# Zero self-bias with an odd-harmonic drive in CF₄

## Problem

A capacitive $\mathrm{CF_4}$ discharge burns between two identical electrodes. The side wall is insulating, and the whole reactor is unchanged when the electrodes are swapped. One electrode is grounded. The other is fed through a blocking capacitor, which is large enough to hold a constant voltage.

The fundamental frequency is $f=$ 13.56 MHz, with period $T=1/f$ and phase $x=2\pi f t$. Two drives are compared:

- **Drive A**, square-wave-like, with $V_A=$ 200 V:
$$V(t)=V_A\left[\sin x+\tfrac13\sin 3x+\tfrac15\sin 5x\right]$$
- **Drive B**, with an even harmonic and $V_B=$ 100 V:
$$V(t)=V_B\left[\cos(x+\theta)+\cos 2x\right]$$

For drive B at $\theta=0$, the ratio of the peak grounded-sheath voltage to the peak powered-sheath voltage is assumed to be $\varepsilon=$ 0.9.

Find the self-bias $\eta$, the peak sheath voltages and the difference in mean ion energy between the electrodes, for drive A and for drive B at $\theta=0$ and $\theta=\pi/2$.

**Conventions.** The voltage of the powered electrode relative to ground is $U(t)=V(t)+\eta$, where $V$ has zero mean. The sheath voltages $P(t)\ge0$ (powered) and $G(t)\ge0$ (grounded) are the plasma potential minus the potential of the respective electrode.

**Model premises.**

1. Each applied waveform leads to one periodic discharge state, unique up to the time shift of the waveform.
2. The voltage across the plasma bulk is zero.
3. The powered sheath collapses to $P=0$ at the maximum of $V$, and the grounded sheath collapses to $G=0$ at the minimum.
4. Singly charged positive ions enter each sheath at rest, cross it without collisions and respond to its time-averaged field.

## Solution

### Step 1: the symmetry rule

Write $\eta[V]$ for the bias that belongs to the waveform $V$. Two operations turn one discharge state into another:

- **Swapping the electrodes** changes $U=V+\eta$ into $-V-\eta$. The mean current stays zero. This is the state for the applied waveform $-V$, so $\eta[-V]=-\eta[V]$.
- **Shifting time** leaves the mean of $U$ unchanged, so the bias stays the same.

For an odd harmonic $n$, a half-period shift adds $n\pi$ to the phase and reverses the sign. A sum of odd harmonics, with any amplitudes and phases, therefore obeys
$$V(t+T/2)=-V(t).$$
The time shift gives $\eta[-V]=\eta[V]$, while the swap gives $\eta[-V]=-\eta[V]$. Hence
$$\boxed{\eta=0\quad\text{for odd harmonics alone}}$$

For drive B, a quarter-period shift gives
$$-V_\theta(t-T/4)=V_B\left[\cos(x+\theta+\tfrac{\pi}{2})+\cos2x\right]=V_{\theta+\pi/2}(t),$$
and therefore
$$\boxed{\eta(\theta+\tfrac{\pi}{2})=-\eta(\theta)}$$
The electrodes exchange roles, so $\varepsilon$ becomes $1/\varepsilon$.

### Step 2: bias and ion energy from the sheath voltages

With no bulk voltage, $U=G-P$. At the two sheath collapses,
$$G_{\max}=V_{\max}+\eta,\qquad P_{\max}=-(V_{\min}+\eta).$$
Inserting $G_{\max}=\varepsilon P_{\max}$ and solving for $\eta$ gives
$$\eta=-\frac{V_{\max}+\varepsilon V_{\min}}{1+\varepsilon}.$$

The time average of $U=G-P$ is $\eta=\langle G\rangle-\langle P\rangle$. By premise 4, the mean ion energies at the electrodes are $e\langle P\rangle$ and $e\langle G\rangle$, so
$$\Delta E=E_{\text{powered}}-E_{\text{grounded}}=-e\eta.$$

### Step 3: drive A

The slope of the bracket is
$$\cos x+\cos3x+\cos5x=\frac{\sin6x}{2\sin x}.$$
For $0<x<\pi$ it vanishes at multiples of $\pi/6$. The bracket equals $14/15$ at $\pi/6$, $2\sqrt3/5$ at $\pi/3$ and $13/15$ at $\pi/2$, and it is symmetric about $\pi/2$. Its maximum is thus $14/15$, and by the half-period rule its minimum is $-14/15$.

With $\eta=0$, both peak sheath voltages are
$$G_{\max}=P_{\max}=\tfrac{14}{15}V_A,$$
which is 187 V. Each sheath repeats the motion of the other after $T/2=$ 36.9 ns, so $\Delta E=0$.

### Step 4: drive B

At $\theta=0$, set $u=\cos x$. The bracket becomes $2u^2+u-1$ on $-1\le u\le1$. Its maximum is $2$ at $u=1$ and its minimum is $-9/8$ at $u=-1/4$. Hence
$$\eta(0)=-V_B\,\frac{2-\tfrac98\varepsilon}{1+\varepsilon},$$
which is −52.0 V. The peak sheath voltages follow from Step 2.

The plot below shows the applied voltages of drive A and of drive B at $\theta=0$ over one period, with $V_A=$ 200 V and $V_B=$ 100 V. The second half-period of drive A repeats the first with reversed sign, whereas drive B rises to 200 V but falls only to −112.5 V.

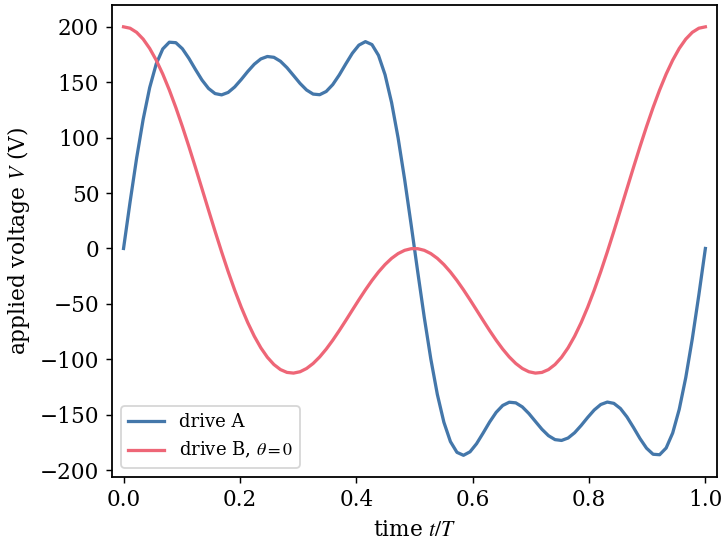

At $\theta=\pi/2$ the bias changes sign and the two peak values change places. This is the state at $\theta=0$ with the electrodes swapped and time shifted by $T/4=$ 18.4 ns.

## Results

| Drive | $\eta$ (V) | $P_{\max}$ (V) | $G_{\max}$ (V) | $\Delta E$ (eV) |
|---|---:|---:|---:|---:|
| A | 0 | 187 | 187 | 0 |
| B, $\theta=0$ | −52.0 | 164 | 148 | 52.0 |
| B, $\theta=\pi/2$ | 52.0 | 148 | 164 | −52.0 |

The zeros for drive A follow from symmetry. The values for drive B are those of the model with the assumed $\varepsilon$: the ions arrive with more mean energy at the powered electrode for $\theta=0$, and at the grounded electrode for $\theta=\pi/2$.